\section*{When a grating encoder senses height}

A reticle stage carries a reflecting scale of period $p$, with $x$ running across its lines and $z$ along its outward normal. We follow one assumption behind the encoder's insensitivity to height: that its two beams travel symmetrically.

Take plane waves $e^{i(\mathbf q\cdot\mathbf r-\omega t)}$ of wavelength $\lambda$ in vacuum, with $K=2\pi/\lambda$. The read head is fixed, and the scale translates by $\mathbf u=(x,z)$ without rotating. One beam arrives in the $xz$ plane at angle $\theta$ to the normal and splits into orders $\pm m$, with $m>0$:
\begin{equation}
\begin{gathered}
\mathbf q_{\rm in}=K(\sin\theta,-\cos\theta),\qquad
\mathbf q_\pm=K(\sin\theta_\pm,\cos\theta_\pm),\\
\sin\theta_\pm=\sin\theta\pm s,\qquad s=m\lambda/p.
\end{gathered}
\end{equation}
We require $|\sin\theta|+s<1$, so that both orders propagate.

\textbf{Predict:} what phase does the translation add to each order?

Shifting scale and incident wave together multiplies each order by $e^{-i\mathbf q_\pm\cdot\mathbf u}$. Restoring the incident wave multiplies it by $e^{i\mathbf q_{\rm in}\cdot\mathbf u}$. The added phase is therefore
\begin{equation}
\phi_\pm=(\mathbf q_{\rm in}-\mathbf q_\pm)\cdot\mathbf u
=\mp\frac{2\pi m}{p}x-K(\cos\theta+\cos\theta_\pm)z.
\end{equation}
Let each beam diffract $k$ times with the same wave-vector change. A retroreflected second pass meets this condition, because it reverses and interchanges the two vectors. The recombined beams acquire the phase difference
\begin{equation}\label{eq:phase}
\Phi=k(\phi_--\phi_+)=\frac{4\pi mk}{p}x+kK(\cos\theta_+-\cos\theta_-)z.
\end{equation}

\textbf{Predict:} where does symmetry enter?

It enters in the last term. At $\theta=0$ we have $\theta_-=-\theta_+$, so the cosines cancel. Then $\Phi=4\pi mkx/p$ at any height, and the signal period is $p/(2mk)$.

\textbf{Predict:} if the incident beam tilts, is the error linear or quadratic in $\theta$? Do more passes reduce it?

Factor the difference of squared cosines:
\begin{equation}
\cos\theta_+-\cos\theta_-
=\frac{\sin^2\theta_--\sin^2\theta_+}{\cos\theta_++\cos\theta_-}
=-\frac{4s\sin\theta}{\cos\theta_++\cos\theta_-}.
\end{equation}
The encoder reports $p\Phi/(4\pi mk)=x+\delta x$. With $Ks=2\pi m/p$, Eq.~\eqref{eq:phase} gives
\begin{equation}
\delta x=-\frac{2z\sin\theta}{\cos\theta_++\cos\theta_-}.
\end{equation}
The number of passes has dropped out, since it multiplies the lateral and height phases alike. With $c_0=\sqrt{1-s^2}$, the denominator expands as $2c_0-\theta^2/c_0^3+O(\theta^4)$, so
\begin{equation}\label{eq:error}
\delta x=-\frac{z\theta}{c_0}\left[1+\left(\frac{1}{2c_0^4}-\frac16\right)\theta^2+O(\theta^4)\right].
\end{equation}
The first correction, $-z\theta/c_0$, is linear in both tilt and height.

\textbf{Predict:} does it reach a nanometre in a model first-order encoder ($m=1$) with assumed values $k=2$, $\lambda=633$~nm, $p=1000$~nm, $\theta=0.0005$~rad and $z=2000$~nm?

It does. Here $c_0=0.774$, and the signal period is 250~nm. Pure height motion reads as a lateral displacement of $\delta x=-1.29$~nm, a phase of $-32.5$~mrad. The $\theta^2$ term in the bracket of Eq.~\eqref{eq:error} changes this by 0.31 parts per million.

\textbf{Predict:} what alignment keeps the error within an assumed budget of $\varepsilon=0.1$~nm over the same height excursion?

To first order, the model requires
\begin{equation}
|\theta|\le\frac{c_0\,\varepsilon}{|z|}=38.7\ \mu\mathrm{rad}.
\end{equation}

Can the first-order law be trusted to set this limit? The plot shows the exact and first-order $|\delta x|$ against tilt for $m=1$, $\lambda=633$~nm, $p=1000$~nm and $z=2000$~nm: they part only at tilts of tenths of a radian, far beyond the 38.7~$\mu$rad at which they cross the budget. The lower curve, for $z=200$~nm, shows that a tenth of the height excursion allows ten times the tilt.

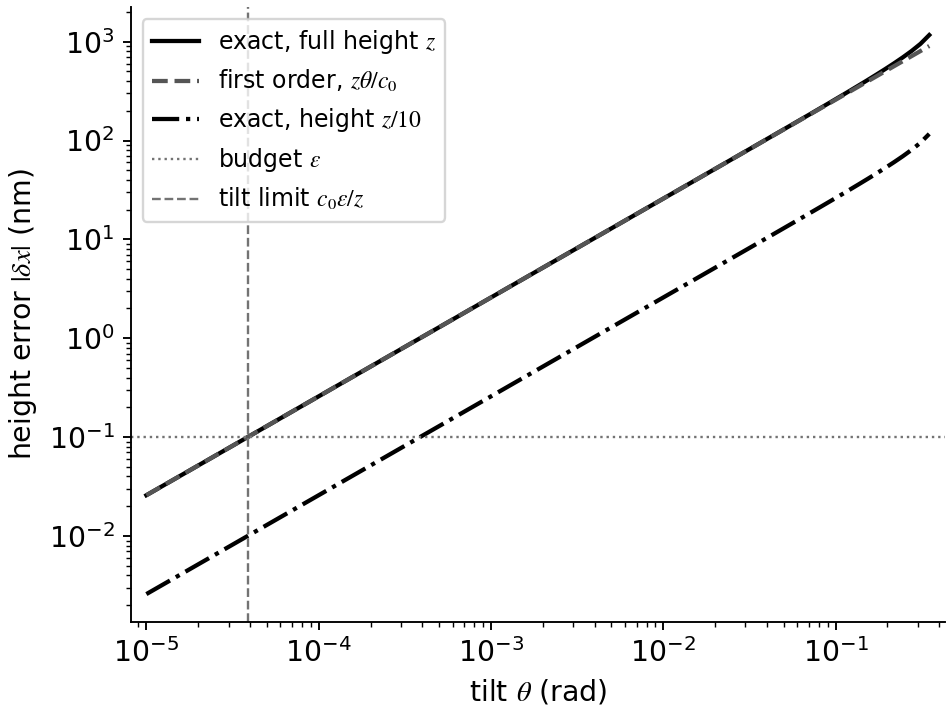

